\section*{Embedding a surface region: from the matching condition to the image tail}

\textbf{Conventions.} Hartree atomic units are used: energies are in hartree, lengths in bohr, and the one-electron Hamiltonian is $H=-\tfrac12\nabla^2+V(\mathbf r)$ with $V$ real. Space is divided by a surface $S$ into the surface region I, which is treated explicitly, and the outer region II, which is to be eliminated. Region II may be the substrate or the vacuum. The normal $\mathbf n$ on $S$ points from I into II, and $\partial_n$ is the derivative along it. On any other boundary of I the wave functions vanish. The energy $\varepsilon$ is real and lies below the continuum of region II, so that solutions in II can be chosen to decay at infinity. A dot denotes $\partial/\partial\varepsilon$.

\section*{Problem 1. Eliminating the outer region}

Let $\chi$ be a decaying solution of $(H-\varepsilon)\chi=0$ in region II. Show that its normal derivative on $S$ is fixed by its values on $S$, and find the kernel that connects them.

\textbf{Solution.} Let $G_0$ be the Green function of region II with zero normal derivative on $S$:
\begin{equation}
(H-\varepsilon)G_0(\mathbf r,\mathbf r')=\delta(\mathbf r-\mathbf r'),\qquad \partial_n G_0=0\ \text{on } S .
\end{equation}
It exists if $\varepsilon$ is not an eigenvalue of region II with this boundary condition. Multiply the equation for $G_0$ by $\chi$, the equation for $\chi$ by $G_0$, subtract, and integrate over II. The potential terms cancel. Green's theorem turns the rest into an integral over $S$, where the outward normal of II is $-\mathbf n$:
\begin{equation}
\chi(\mathbf r)=\tfrac12\int_S\left(\chi\,\partial_nG_0-G_0\,\partial_n\chi\right)d^2r_S'
=-\tfrac12\int_S G_0(\mathbf r,\mathbf r_S')\,\partial_n\chi(\mathbf r_S')\,d^2r_S' .
\end{equation}
Now put $\mathbf r$ on $S$ and invert the surface kernel. The inverse exists if no eigenfunction of region II that vanishes on $S$ has energy $\varepsilon$. With $\Sigma=G_0^{-1}$ on $S$,
\begin{equation}
\partial_n\chi(\mathbf r_S)=-2\int_S\Sigma(\mathbf r_S,\mathbf r_S';\varepsilon)\,\chi(\mathbf r_S')\,d^2r_S' .
\label{eq:def}
\end{equation}
This $\Sigma$ is the embedding potential. Because $V$ and $\varepsilon$ are real, $G_0$ is real and symmetric, and so is $\Sigma$.

\section*{Problem 2. The norm hidden in region II}

Let $\chi$ take the values $\varphi$ on $S$. Express $\int_{\rm II}|\chi|^2d^3r$ through $\Sigma$ and $\varphi$.

\textbf{Solution.} Keep $\varphi$ fixed and differentiate $(H-\varepsilon)\chi=0$ with respect to $\varepsilon$. This gives $(H-\varepsilon)\dot\chi=\chi$ in II, with $\dot\chi=0$ on $S$. Hence
\begin{equation}
\int_{\rm II}|\chi|^2d^3r=\int_{\rm II}\left[\chi^*(H-\varepsilon)\dot\chi-\dot\chi(H-\varepsilon)\chi^*\right]d^3r
=\tfrac12\int_S\varphi^*\,\partial_n\dot\chi\,d^2r_S ,
\end{equation}
where Green's theorem was used again and the term with $\dot\chi$ on $S$ dropped out. The derivative of \eqref{eq:def} at fixed $\varphi$ gives $\partial_n\dot\chi=-2\int_S\dot\Sigma\varphi$. Therefore
\begin{equation}
\int_{\rm II}|\chi|^2d^3r=-\int_S\!\int_S\varphi^*(\mathbf r_S)\,\dot\Sigma(\mathbf r_S,\mathbf r_S';\varepsilon)\,\varphi(\mathbf r_S')\,d^2r_S\,d^2r_S' .
\label{eq:norm}
\end{equation}
The left side is positive for $\varphi\neq0$, so $-\dot\Sigma$ is a positive operator.

\section*{Problem 3. The effective Hamiltonian of region I}

Take a trial function equal to an arbitrary $\varphi$ in I and to the solution $\chi$ at a fixed trial energy $\varepsilon$ in II, with $\chi=\varphi$ on $S$. The slope may jump at $S$. Find the expectation value $E$ of the energy and the equation that makes it stationary.

\textbf{Solution.} For a function with a slope jump the kinetic energy is $\tfrac12\int|\nabla\psi|^2$. Integration by parts in each region leaves one surface term from each side:
\begin{equation}
\langle H\rangle=\int_{\rm I}\varphi^*H\varphi\,d^3r+\varepsilon\int_{\rm II}|\chi|^2d^3r+\tfrac12\int_S\varphi^*\left(\partial_n\varphi-\partial_n\chi\right)d^2r_S .
\end{equation}
Insert \eqref{eq:def} and \eqref{eq:norm}. In operator notation on $S$,
\begin{equation}
E=\frac{\displaystyle\int_{\rm I}\varphi^*H\varphi\,d^3r+\tfrac12\int_S\varphi^*\partial_n\varphi\,d^2r_S+\langle\varphi|\Sigma-\varepsilon\dot\Sigma|\varphi\rangle_S}
{\displaystyle\int_{\rm I}|\varphi|^2d^3r-\langle\varphi|\dot\Sigma|\varphi\rangle_S} .
\label{eq:quot}
\end{equation}
Region II has disappeared, and only $\varphi$ is left to vary. The first two terms of the numerator equal $\int_{\rm I}(\tfrac12|\nabla\varphi|^2+V|\varphi|^2)$, so the form is Hermitian and it suffices to vary $\varphi^*$. Let $\delta_S$ be the delta function that turns an integral over I into one over $S$. Then
\begin{equation}
\left\{H+\delta_S\left[\tfrac12\partial_n+\Sigma(\varepsilon)+(E-\varepsilon)\dot\Sigma(\varepsilon)\right]\right\}\varphi=E\varphi .
\label{eq:heff}
\end{equation}
Inside I this is the Schr\"odinger equation. On $S$ the bracket must vanish. If $\varepsilon=E$, this means $\partial_n\varphi=-2\int_S\Sigma\varphi$, so value and slope both match $\chi$, and $\varphi$ continues into an eigenfunction of the whole system.

If $\varepsilon\neq E$, differentiate \eqref{eq:quot} with respect to $\varepsilon$. The change of $\varphi$ does not contribute, since $E$ is stationary in $\varphi$, and
\begin{equation}
\frac{dE}{d\varepsilon}=(E-\varepsilon)\,\frac{\langle\varphi|\ddot\Sigma|\varphi\rangle_S}{\int_{\rm I}|\varphi|^2d^3r-\langle\varphi|\dot\Sigma|\varphi\rangle_S} .
\end{equation}
This vanishes at $\varepsilon=E$: an error in the trial energy enters the result in second order.

\section*{Problem 4. Constant potential}

Region II is the half-space $z>z_S$ with constant potential $V_0$. Find $\Sigma$ for motion along $z$, then include a wave vector $\mathbf k$ parallel to the surface and the case $E>V_0$.

\textbf{Solution.} For $E<V_0$ the decaying solution is $e^{-\kappa(z-z_S)}$ with $\kappa=\sqrt{2(V_0-E)}$. Its slope at $z_S$ is $-\kappa$ times its value, and \eqref{eq:def} gives
\begin{equation}
\Sigma(E)=\frac{\kappa}{2}=\sqrt{\frac{V_0-E}{2}} .
\label{eq:const}
\end{equation}
Equation \eqref{eq:norm} can be checked directly: $-\dot\Sigma=1/(2\kappa)=\int_0^\infty e^{-2\kappa y}dy$.

With a factor $e^{i\mathbf k\cdot\mathbf R}$ for the parallel coordinates $\mathbf R$, the energy left for the $z$ motion is $E-k^2/2$. The same replacement holds for every potential in II that depends on $z$ alone:
\begin{equation}
\Sigma_{\mathbf k}(E)=\Sigma_{0}(E-k^2/2),\qquad
\Sigma(\mathbf R-\mathbf R';E)=\int\frac{d^2k}{(2\pi)^2}\,e^{i\mathbf k\cdot(\mathbf R-\mathbf R')}\,\Sigma_{\mathbf k}(E) .
\end{equation}
For $E>V_0$ and $\mathbf k=0$, impose an outgoing wave $e^{ipz}$ with $p=\sqrt{2(E-V_0)}$. Then $ip=-2\Sigma$, so $\Sigma=-ip/2$. This is the principal root in \eqref{eq:const} taken at $E+i0$.

\section*{Problem 5. Vacuum with an image tail}

Now let region II be the vacuum. The distance from the image plane is $x$, the surface $S$ lies at $x=d>0$, and for $x>d$
\begin{equation}
V(x)=-\frac{1}{4x},
\end{equation}
with the vacuum level as energy zero. Take $\mathbf k=0$ and $E=-\kappa^2/2$ with $\kappa>1/4$. Find $\Sigma$ and enclose it between two elementary bounds.

\textbf{Solution.} The Schr\"odinger equation is $\psi''=\left(\kappa^2-\tfrac{1}{2x}\right)\psi$. With $\zeta=2\kappa x$ and $\lambda=1/(4\kappa)$ it becomes Whittaker's equation with second index $\tfrac12$:
\begin{equation}
\frac{d^2w}{d\zeta^2}=\left(\frac14-\frac{\lambda}{\zeta}\right)w .
\label{eq:whit}
\end{equation}
The condition $\kappa>1/4$ means $0<\lambda<1$. In this range the decaying solution has the integral form
\begin{equation}
w(\zeta)=e^{-\zeta/2}g(\zeta),\qquad g(\zeta)=\int_0^\infty e^{-t}\left(1+\frac{\zeta}{t}\right)^{\lambda}dt=\Gamma(1-\lambda)\,e^{\zeta/2}\,W_{\lambda,1/2}(\zeta) .
\label{eq:w}
\end{equation}
To prove that it solves \eqref{eq:whit}, note that $g$ must satisfy $\zeta g''-\zeta g'+\lambda g=0$. Applied to the integrand, the left side is a total derivative:
\begin{equation}
\left(\zeta\partial_\zeta^2-\zeta\partial_\zeta+\lambda\right)e^{-t}\left(1+\frac{\zeta}{t}\right)^{\lambda}
=-\lambda\,\frac{\partial}{\partial t}\left[e^{-t}\,t^{1-\lambda}(\zeta+t)^{\lambda-1}\right] .
\end{equation}
The bracket vanishes at $t=0$ and $t\to\infty$ because $\lambda<1$, so the integral is zero. Further, $(1+u)^\lambda\le1+u^\lambda$ gives $g\le1+\Gamma(1-\lambda)\zeta^\lambda$, hence $w\to0$ at large $\zeta$. The factor $\Gamma(1-\lambda)$ follows from the limit $g/\zeta^\lambda\to\Gamma(1-\lambda)$ and the standard normalisation $W_{\lambda,1/2}\to e^{-\zeta/2}\zeta^\lambda$.

Equation \eqref{eq:def} in one dimension reads $\Sigma=-\psi'(d)/[2\psi(d)]$. Since $d\zeta/dx=2\kappa$,
\begin{equation}
\Sigma(E)=-\kappa\,\frac{W_{\lambda,1/2}'(\zeta_S)}{W_{\lambda,1/2}(\zeta_S)},\qquad \zeta_S=2\kappa d .
\label{eq:sigw}
\end{equation}
Differentiate \eqref{eq:w} under the integral and use $\kappa\lambda=1/4$:
\begin{equation}
\Sigma(E)=\frac{\kappa}{2}-\frac14\,\frac{\displaystyle\int_0^\infty\frac{e^{-t}(1+\zeta_S/t)^\lambda}{\zeta_S+t}\,dt}{\displaystyle\int_0^\infty e^{-t}(1+\zeta_S/t)^\lambda\,dt} .
\label{eq:sigint}
\end{equation}
The quotient is the average of $1/(\zeta_S+t)$ with a positive weight, and it lies between $0$ and $1/\zeta_S$. Therefore
\begin{equation}
\frac{\kappa}{2}-\frac{1}{8\kappa d}<\Sigma(E)<\frac{\kappa}{2} .
\end{equation}
The attractive tail lowers $\Sigma$ below the constant-potential value, and at fixed $\kappa$ the two agree as $d\to\infty$.

\section*{Problem 6. A surface state held by the image tail}

A model metal surface has a hard wall at $z=0$, which stands for total reflection by the substrate, and a flat potential $-U$ for $0<z<a$. For $z>a$ the potential is $-1/[4(z-a+d)]$. It is continuous at $z=a$. Assumed parameters are $d=0.625$ bohr and a ground state at $E=-B$ with $B=0.18$ hartree, that is 4.90 eV below the vacuum level. The parallel wave vector is zero.

(a) Find $\Sigma(E)$ at $z=a$. (b) Find the width $a$. (c) Find the share of the state's density in the vacuum region. (d) Recover the energy from the effective Hamiltonian with the assumed trial energy $\varepsilon=-0.2$ hartree.

\textbf{Solution.} (a) The parameters of the tail are $\kappa=\sqrt{2B}=0.600$, $\lambda=1/(4\kappa)=0.417$ and $\zeta_S=2\kappa d=0.750$. Since $\lambda<1$, \eqref{eq:sigint} applies and gives
\begin{equation}
\Sigma(E)=0.0879\ \text{(atomic units)},\qquad \frac{\kappa}{2}=0.300 .
\end{equation}
The image tail reduces the embedding potential to less than a third of its value for a flat vacuum potential.

How does this reduction change if $S$ is placed farther from the image plane? The plot shows $\Sigma(E)$ against $d$ at the fixed energy $E=-0.18$ hartree, together with the two bounds of Problem 5. With increasing $d$ the embedding potential rises towards the flat-vacuum value $\kappa/2$, but only slowly, and it comes ever closer to the lower bound.

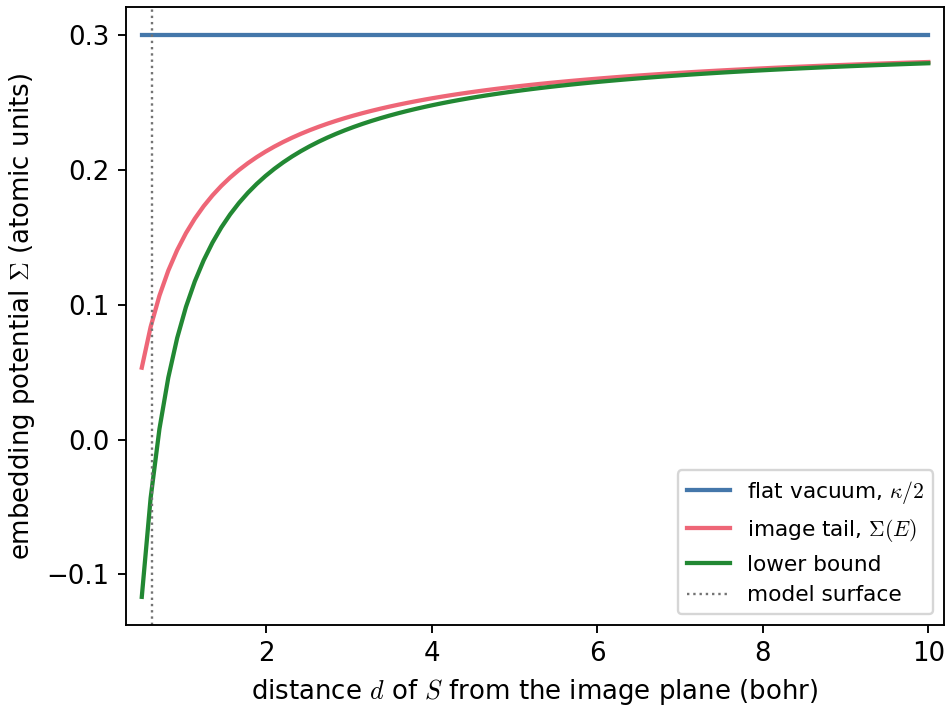

(b) Continuity fixes $U=1/(4d)=0.400$ hartree. In region I the solution is $\varphi=\sin qz$ with $q=\sqrt{2(U-B)}=0.663$. The embedding condition $\varphi'(a)=-2\Sigma\varphi(a)$ reads
\begin{equation}
q\cot qa=-2\Sigma .
\end{equation}
The ground state has no node at $z>0$, and $w$ in \eqref{eq:w} has none. With $\Sigma>0$ this selects $\pi/2<qa<\pi$:
\begin{equation}
a=\frac1q\left[\pi-\arctan\frac{q}{2\Sigma}\right]=2.76\ \text{bohr}=0.146\ \text{nm} .
\end{equation}
If the potential jumped to the vacuum level at $z=a$, then $2\Sigma=\kappa$, and the same energy would require $a=3.48$ bohr. The tail lets the wave function extend further outside, so a narrower well suffices.

(c) Scale the state to $\varphi(a)=1$. The norms in the two regions are
\begin{align}
N_{\rm I}&=\frac{1}{\sin^2qa}\left(\frac a2-\frac{\sin2qa}{4q}\right)=1.68,\\
N_{\rm II}&=-\dot\Sigma(E)=\int_0^\infty\left[\frac{w(2\kappa(d+y))}{w(2\kappa d)}\right]^2dy=1.36 .
\end{align}
The share in the vacuum region is $N_{\rm II}/(N_{\rm I}+N_{\rm II})=44.8\,\%$.

(d) Expand $\varphi$ in the functions $(z/a)^m$ with $m=1,\dots,5$, which vanish at the wall and equal 1 on $S$. The stationary values of \eqref{eq:quot} solve $\mathsf H\mathbf c=E\,\mathsf O\mathbf c$ with
\begin{align}
\mathsf H_{mn}&=\frac{mn}{2a(m+n-1)}-\frac{Ua}{m+n+1}+\Sigma(\varepsilon)-\varepsilon\dot\Sigma(\varepsilon),\\
\mathsf O_{mn}&=\frac{a}{m+n+1}-\dot\Sigma(\varepsilon) .
\end{align}
The normal-derivative term has been absorbed by writing the kinetic energy with two first derivatives. At the trial energy, \eqref{eq:sigint} and the norm integral of part (c) give $\Sigma=0.114$ and $-\dot\Sigma=1.24$. The lowest eigenvalue is
\begin{equation}
E=-0.1796\ \text{hartree} .
\end{equation}
It lies above $-B$, as it must: the composite trial function is continuous and vanishes at the wall, so its energy is an upper bound to the ground-state energy. The remaining error is less than a tenth of the error in the trial energy. Repeating the step with $\varepsilon=-B$ gives $-0.1800$ hartree, in agreement with the matching condition of part (b).